# Clearing copper silicide from a wafer with an Al-Si melt

## Problem

A silicon wafer of thickness $W$ = 700 µm contains fine copper silicide precipitates, evenly spread. An Al-Si melt covers the front face at 700 °C. The back face is impermeable to copper.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Copper in precipitates, per wafer volume | $C_p$ | 10¹⁸ cm⁻³ | given |
| Dissolved copper in equilibrium with silicide | $C_s$ | 10¹⁶ cm⁻³ | assumed |
| Diffusivity of dissolved copper | $D$ | 3 × 10⁻⁵ cm² s⁻¹ | assumed |

$C_p$ is an average over many precipitates and excludes dissolved copper. The times and depths below are those of this model wafer.

Premises:

- The melt is a perfect getter: dissolved copper has $C=0$ at the front face.
- Where precipitates remain, they hold dissolved copper at $C=C_s$.
- The precipitate spacing is small compared with the cleared depth, so the edge of the cleared layer is a plane.
- $D$ is constant, and $C_s\ll C_p$.

Find:

1. the precipitate-free depth $s(t)$, and its value after 1800 s;
2. the time $t_W$ at which the last precipitate dissolves;
3. the correction to $t_W$ from the finite ratio $C_s/C_p$;
4. the further time until dissolved copper at the back face has fallen to a fraction $f$ = 0.01 of $C_s$.

## Solution

### 1. Depth of the cleared layer

Let $x$ run from the melt face ($x=0$) to the back face ($x=W$).

- For $s<x<W$: $C=C_s$ is uniform, so there is no gradient and no copper flux.
- For $0<x<s$: no precipitates remain, and copper diffuses from $C(s)=C_s$ to $C(0)=0$.

An advance $ds$ of the front releases $C_p\,ds$ copper atoms per unit area. They leave towards the melt:

$$C_p\frac{ds}{dt}=D\left.\frac{\partial C}{\partial x}\right|_{x=s^-}.$$

The dissolved concentration is continuous at the front, so $C_s$ adds no jump term on the left.

To leading order in $C_s/C_p$, take the steady profile across the cleared layer:

$$C(x)=C_s\frac{x}{s},\qquad \frac{\partial C}{\partial x}=\frac{C_s}{s}.$$

Part 3 derives the correction to this step. The balance becomes

$$s\,\frac{ds}{dt}=\frac{D C_s}{C_p}.$$

With $s(0)=0$, integration gives

$$\boxed{s(t)=\sqrt{\frac{2DC_s t}{C_p}}}$$

Units: (cm² s⁻¹)(cm⁻³)(s)/(cm⁻³) = cm², whose root is a length.

After 1800 s:

$s$ = [2 × (3 × 10⁻⁵ cm² s⁻¹) × (10¹⁶ cm⁻³) × (1800 s) / (10¹⁸ cm⁻³)]^(1/2) = 0.0329 cm = 329 µm.

### 2. Time to dissolve all precipitates

The region ahead of the front carries no flux, so the impermeable back face leaves the motion unchanged until $s=W$. Setting $s=W$:

$$\boxed{t_W=\frac{C_pW^2}{2DC_s}}$$

With $W$ = 0.0700 cm:

$t_W$ = (10¹⁸ cm⁻³) × (0.0700 cm)² / [2 × (3 × 10⁻⁵ cm² s⁻¹) × (10¹⁶ cm⁻³)] = 8167 s.

Written as

$$t_W=\frac{C_p}{2C_s}\,\frac{W^2}{D},$$

the result is the diffusion time $W^2/D$ = 163 s multiplied by $C_p/(2C_s)$ = 50. The low solubility limits the gradient that carries the stored copper out.

Each curve climbs steeply at first, then ever more slowly, until it meets the back face at $s=W$ and stays there. Plotted is the leading-order depth $s(t)$ for the given $C_p$, half of it and twice it, with $D$ = 3 × 10⁻⁵ cm² s⁻¹, $C_s$ = 10¹⁶ cm⁻³ and $W$ = 700 µm held fixed. Each doubling of $C_p$ doubles the time needed to clear the wafer.

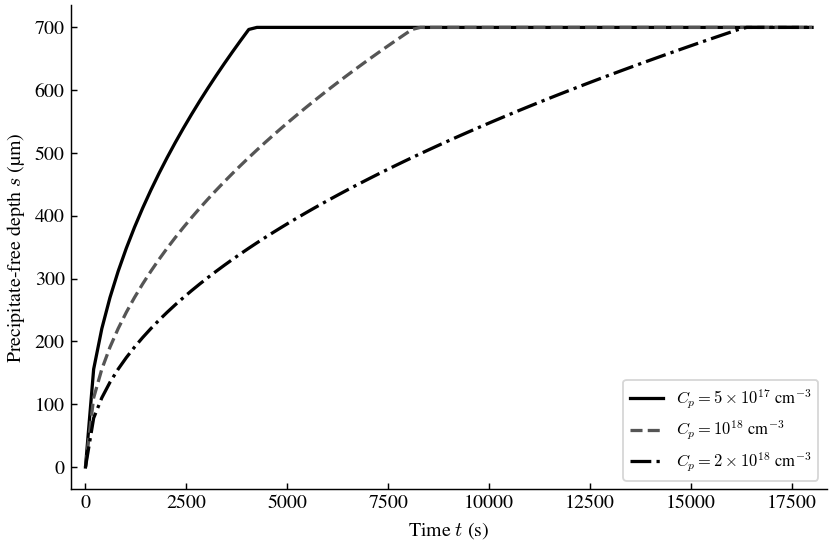

If perfect getters cover both faces, two fronts meet at $W/2$. Each covers half the distance, and the time falls to $t_W/4$ = 2040 s.

### 3. Correction for finite $C_s/C_p$

Now keep the time derivative in the cleared layer:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}.$$

A solution that meets both boundary values is

$$C=C_s\,\frac{\operatorname{erf}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda},\qquad s=2\lambda\sqrt{Dt}.$$

The two sides of the front balance are

$$C_p\frac{ds}{dt}=C_p\lambda\sqrt{\frac Dt},\qquad
D\left.\frac{\partial C}{\partial x}\right|_{s^-}=C_s\sqrt{\frac Dt}\,\frac{e^{-\lambda^2}}{\sqrt\pi\,\operatorname{erf}\lambda}.$$

Equating them fixes $\lambda$:

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon,\qquad \varepsilon=\frac{C_s}{C_p}.$$

The left side rises steadily from zero, so there is one positive root. For small $\lambda$,

$$2\lambda^2+\tfrac43\lambda^4+\dots=\varepsilon
\quad\Rightarrow\quad
2\lambda^2=\varepsilon-\tfrac13\varepsilon^2+\dots$$

The front reaches the back face at

$$t_W'=\frac{W^2}{4\lambda^2D}=t_W\left(1+\frac{\varepsilon}{3}+\dots\right)=t_W+\frac{W^2}{6D}+\dots$$

The leading term confirms part 2. Here $\varepsilon$ = 0.0100, and the numerical root is $\lambda$ = 0.07059. Thus

$t_W'$ = (0.0700 cm)² / [4 × (0.07059)² × (3 × 10⁻⁵ cm² s⁻¹)] = 8194 s.

This exceeds $t_W$ by 27.2 s, or 0.33 percent.

### 4. Removing the dissolved remainder

At $t_W'$ the precipitates are gone, but dissolved copper remains. To leading order in $\varepsilon$ its profile is $C_sx/W$. Let $\tau=t-t_W'$. The boundary conditions are now $C=0$ at $x=0$ and $\partial C/\partial x=0$ at $x=W$. They select the modes $\sin(\mu_nx/W)$ with $\mu_n=(n+\tfrac12)\pi$, $n=0,1,2,\dots$

The amplitude of each mode is

$$a_n=2C_s\int_0^1u\sin(\mu_nu)\,du=\frac{2C_s(-1)^n}{\mu_n^2}.$$

At the back face $\sin\mu_n=(-1)^n$, hence

$$C(W,\tau)=2C_s\sum_{n=0}^{\infty}\frac{e^{-\mu_n^2D\tau/W^2}}{\mu_n^2}.$$

Keep the $n=0$ term and set it equal to $fC_s$:

$$\tau_f=\frac{4W^2}{\pi^2D}\ln\frac{8}{\pi^2f}.$$

$\tau_f$ = [4 × (0.0700 cm)² / (π² × 3 × 10⁻⁵ cm² s⁻¹)] × ln[8/(π² × 0.01)] = 291 s.

At this time the $n=1$ term is 6.0 × 10⁻¹⁷ of the $n=0$ term, and later terms are smaller still, which justifies keeping one term.

## Answers

| Result | Value |
|---|---|
| Precipitate-free depth after 1800 s | 329 µm |
| Dissolution time $t_W=C_pW^2/(2DC_s)$ | 8167 s |
| Dissolution time with finite $C_s/C_p$ | 8194 s |
| Further time for the dissolved remainder | 291 s |
| Total, $t_W'+\tau_f$ | 8485 s |